# Does the isothermal atmosphere matter for the neutron flux at a server hall at 1600 m?

## Question

I am estimating how much more often cosmic-ray neutrons will upset memory cells in a server hall at an altitude of 1600 m than in the same machines at sea level. I take the neutron flux to fall with atmospheric depth $X$ (the mass of air overhead per unit area) as $e^{-X/L}$. With sea-level depth $X_0$ and scale height $H$, an isothermal atmosphere then gives

$$
\frac{\phi(h)}{\phi(0)}=\exp\!\left[\frac{X_0}{L}\left(1-e^{-h/H}\right)\right].
$$

But the air outside the hall is colder than the air at the coast. Where exactly does "isothermal" enter, what is the first correction when I drop it, and is it worth including at this altitude?

## Answer

Constant temperature enters at one step: the conversion of altitude into depth. If the temperature falls linearly with height, $T(z)=T_0-\Gamma z$, and $H$ is evaluated at the sea-level temperature $T_0$, the first correction to the logarithm of your ratio is

$$
\delta=\frac{X_0}{L}\,e^{-h/H}\,\frac{\Gamma h^2}{2T_0H}.
$$

It is positive for $\Gamma>0$, so the isothermal formula gives too small a flux. For the model numbers below, the flux ratio rises by 2.2%. You can remove nearly all of that by evaluating $H$ at a better temperature, as shown further down.

### Where the assumption enters

Here are the premises that I keep:

- The flux depends on position through $X$ alone, as $e^{-X/L}$ with constant $L$. Both sites have the same incoming cosmic radiation and the same shielding by the building.
- The air is an ideal gas with constant mean molecular mass $m$, at rest in a uniform gravitational field $g$.
- The sea-level depth $X_0$ is held fixed when the temperature profile is changed.

The first premise gives, before anything is said about temperature,

$$
\ln\frac{\phi(h)}{\phi(0)}=\frac{X_0-X(h)}{L}. \tag{1}
$$

Now we need $X(h)$. By definition $dX/dz=-\rho$, where $\rho$ is the air density. Hydrostatic balance, with zero pressure at the top of the atmosphere, gives $p=gX$. The ideal gas law gives $\rho=mp/(k_BT)$. Together,

$$
\frac{dX}{dz}=-\frac{mg}{k_BT(z)}\,X,
\qquad
\ln\frac{X(h)}{X_0}=-\frac{mg}{k_B}\int_0^h\frac{dz}{T(z)}. \tag{2}
$$

This is the step where the assumption is used. Setting $T(z)=T_0$ turns the integral into $h/T_0$, and with

$$
H=\frac{k_BT_0}{mg}
$$

equation (2) becomes $X=X_0e^{-h/H}$. Putting this into (1) reproduces your formula.

Equation (2) also shows which part of the atmosphere matters. The integral runs from sea level to the hall. With $X_0$ fixed, the temperature above the hall has no influence on the result.

### The first correction

Write the fractional cooling relative to sea level as $\theta(z)=(T_0-T(z))/T_0$. To first order in $\theta$, $1/T=(1+\theta)/T_0$, so

$$
\ln\frac{X(h)}{X_0}=-\frac hH-\frac1H\int_0^h\theta(z)\,dz.
$$

Expanding the exponential in the second term gives

$$
X(h)=X_0e^{-h/H}\left[1-\frac1H\int_0^h\theta(z)\,dz\right].
$$

Insert this into (1) and subtract the isothermal exponent:

$$
\delta=\frac{X_0}{L}\,e^{-h/H}\,\frac1H\int_0^h\theta(z)\,dz. \tag{3}
$$

For the linear profile $\theta=\Gamma z/T_0$, and the integral is $\Gamma h^2/(2T_0)$. That is the correction stated at the top.

The sign has a direct reading. Colder air at a given pressure is denser, so more mass lies between the coast and the hall. Since the total $X_0$ is fixed, less mass remains above the hall, and more neutrons arrive. In a temperature inversion $\Gamma$ is negative and the correction changes sign.

### A check without the expansion

For the linear profile the integral in (2) can be done in closed form. As long as $T(h)>0$,

$$
X(h)=X_0\left(1-\frac{\Gamma h}{T_0}\right)^{1/\kappa},
\qquad
\kappa=\frac{\Gamma H}{T_0}=\frac{\Gamma k_B}{mg}. \tag{4}
$$

We can therefore compare the first-order result with the full answer of the same model.

### Numbers for the hall

The altitude is given. Everything else in this list is an assumed parameter of a model atmosphere:

- sea-level depth $X_0$ = 10000 kg/m²
- attenuation length $L$ = 1300 kg/m²
- sea-level temperature $T_0$ = 290 K
- lapse rate $\Gamma$ = 6.5 K/km
- mean molecular mass $m$ = 29 amu
- gravitational acceleration $g$ = 9.8 m/s²

These give $H$ = 8.48 km, $h/H$ = 0.189 and $X_0/L$ = 7.69. The isothermal flux ratio is 3.75.

The first-order correction to its logarithm is $\delta$ = 0.0215. The closed form (4) gives a logarithmic correction of 0.0220 and a flux ratio of 3.83. The first-order term thus supplies 97.8% of the full temperature correction.

The same correction can be expressed as a pressure. Since $p=gX$, the isothermal model puts the air pressure at the hall at 81.2 kPa. The model with a lapse rate puts it lower by 281 Pa. This suggests a way around the whole issue. If you have simultaneous pressures at the two sites, equation (1) becomes

$$
\frac{\phi(h)}{\phi(0)}=\exp\!\left[\frac{p(0)-p(h)}{gL}\right],
$$

and no temperature profile is needed.

### Keep the formula, change the temperature

The size of the correction depends on which temperature you put into $H$. Equation (2) says that the isothermal formula reproduces the flux ratio for any profile if $T_0$ in $H$ is replaced by the harmonic mean

$$
\bar T=h\left[\int_0^h\frac{dz}{T(z)}\right]^{-1}.
$$

For a linear profile, the temperature halfway up, $T_m=T_0-\Gamma h/2$, comes close to this mean. With $u=\Gamma h/(2T_m)$,

$$
\int_0^h\frac{dz}{T(z)}=\frac1\Gamma\ln\frac{1+u}{1-u}
=\frac h{T_m}\left(1+\frac{u^2}{3}+\dots\right).
$$

The term linear in $u$ is absent. Using $T_m$ therefore removes the first-order correction.

If you use the outdoor temperature at the hall instead, the first-order correction has the opposite sign: that temperature is the lowest in the column, so it makes $H$ too small. The model values are:

| Temperature used in $H$ | Value (K) | Isothermal flux ratio | Deviation from the lapse-rate result (%) |
|---|---:|---:|---:|
| Sea level | 290.0 | 3.751 | −2.2 |
| Halfway up | 284.8 | 3.834 | −0.014 |
| Outdoors at the hall | 279.6 | 3.922 | 2.3 |

So for your estimate I would keep the isothermal formula and evaluate $H$ at the halfway temperature. The temperature inside the server hall does not belong in this calculation.

With the halfway temperature the isothermal formula stays close to the lapse-rate result at all altitudes shown, while the sea-level temperature gives too small a flux ratio and the outdoor temperature at the hall too large a one, with errors that grow with altitude. The curves give the deviation of the isothermal flux ratio from the lapse-rate result against the altitude $h$ of the hall, with $X_0$, $L$, $T_0$, $\Gamma$, $m$ and $g$ held at the model values listed above. The vertical line marks your hall at 1600 m.

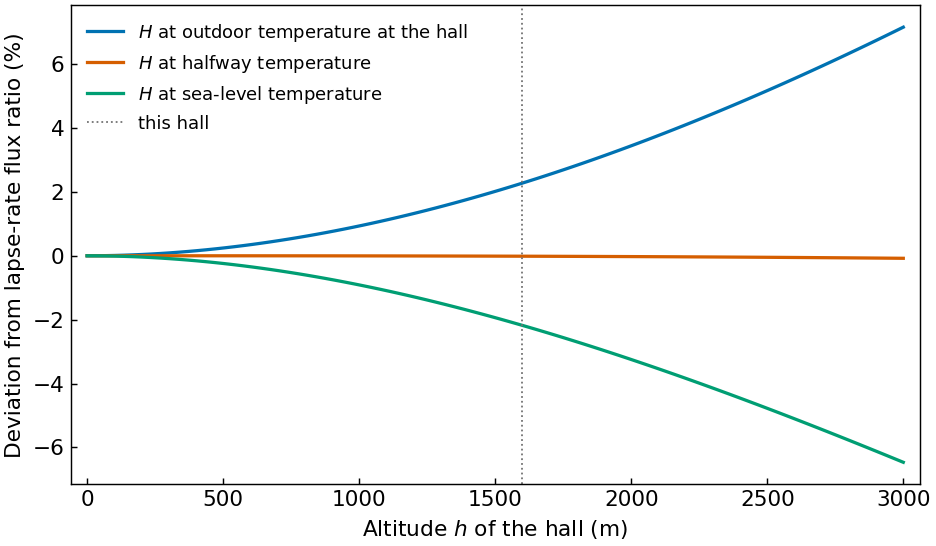

### Do not confuse this with the small-height approximation

Expanding the isothermal exponent for $h\ll H$ gives the simple growth law $\exp[X_0h/(LH)]$. That is a separate approximation. With the lapse rate included, equation (4) gives, to second order in $h/H$,

$$
\ln\frac{\phi(h)}{\phi(0)}=\frac{X_0}{L}\left[\frac hH-\frac{1-\kappa}{2}\left(\frac hH\right)^2+\dots\right].
$$

The term with $-1/2$ comes from the thinning of the air in an isothermal atmosphere. The lapse rate cancels a fraction $\kappa$ of it, here 0.190. If you drop the whole quadratic term, you get a flux ratio of 4.27, which is 11% above the lapse-rate result. At your altitude that is a larger error than the one from assuming constant temperature.

To leading order in $h/H$, the magnitudes of the two errors in the exponent are in the ratio $(1-\kappa):\kappa$, and both are proportional to $X_0/L$. For the flux ratio itself to be accurate, the neglected term in the exponent must be small compared with 1. In the isothermal case this requires

$$
\frac{X_0h^2}{2LH^2}\ll1,
$$

in addition to $h\ll H$. For the hall the left-hand side is 0.137.

The limit $\kappa=1$ is a useful check on the sign. Equation (4) then becomes $X=X_0(1-h/H)$ for $h<H$, which describes air of uniform density. The flux ratio is exactly $\exp[X_0h/(LH)]$ in that case. It corresponds to a lapse rate of $mg/k_B$, or 34.2 K/km in this model.

### Would you see it in the error log?

Suppose that upsets are independent and that their rate is proportional to the neutron flux. A count with mean $N$ then has a relative standard deviation of $1/\sqrt N$. This equals a fractional flux correction $c$ when

$$
N=\frac1{c^2}.
$$

With $c$ = 2.2%, that takes 2000 upsets. Assume that the same machines would log 100 upsets per year at sea level, and that this rate is known without error. At the hall the lapse-rate model predicts 383 per year, so you would have to count for 5.3 years before one standard deviation shrank to the size of the temperature correction.

For this assumed machine population, one year of counts cannot separate the two atmospheric models at the level of one standard deviation. The correction still shifts the predicted mean, and the halfway temperature takes care of that at no extra cost.